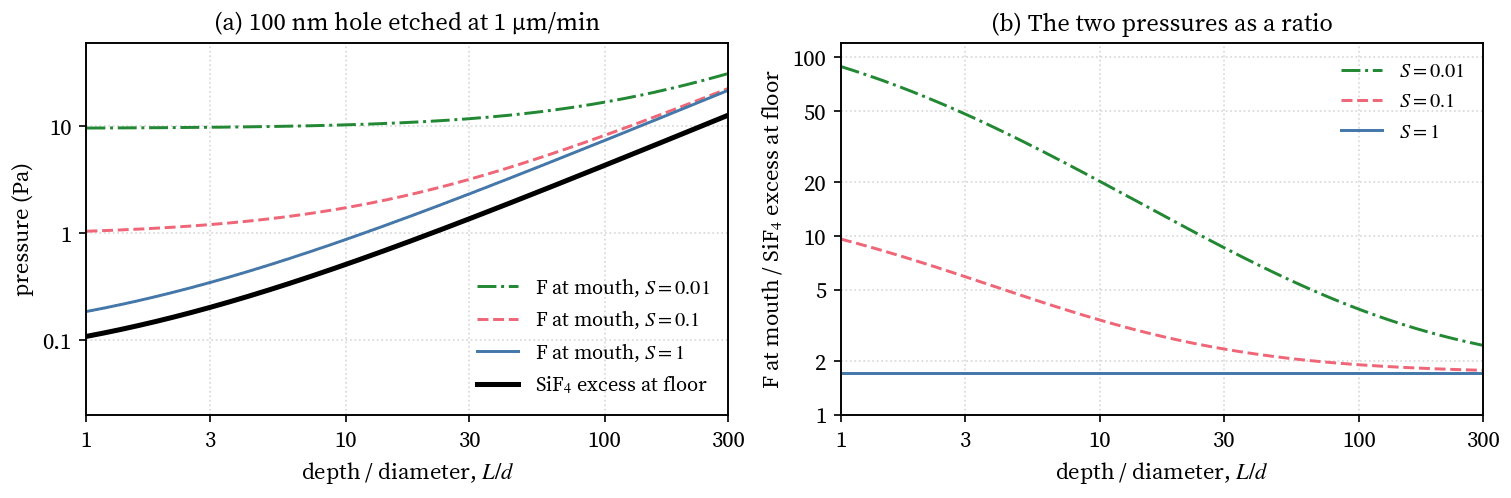

The reaction probability $S$ of fluorine on silicon can be measured on an open surface, from the etch rate under a known atom flux. It can also be found with a ruler, from sectioned holes. The curves in panel (a) are calculated for free-molecular flow between diffusely scattering walls at 300 K, with neutral fluorine consumed only at the floor. The fluorine pressure that sustains a fixed etch rate is then

$$p_{\rm F}\propto \frac1W+\frac1S-1,$$

where $W$ is the probability that an atom entering the mouth reaches the floor before it leaves again. Pressure and rate are proportional, so the depth at which a curve has doubled is the depth at which, under constant supply, the etch has slowed to half its open-surface rate. For $S\ll1$ this happens when $W\simeq S$. Since $W\simeq 4d/3L$ in a long hole,

$$S\simeq\frac{4}{3\,(L/d)_{1/2}} .$$

Follow the green curve from its plateau to twice that height, and insert the $L/d$ found there: the formula returns the curve's label.

The depth must be chosen with care. Towards the right edge the salmon and blue curves close up, although their $S$ differs tenfold; there the rate measures the hole, hardly the surface. Fluorine loss on the sidewall would also slow the etch, and would pass for a larger $S$.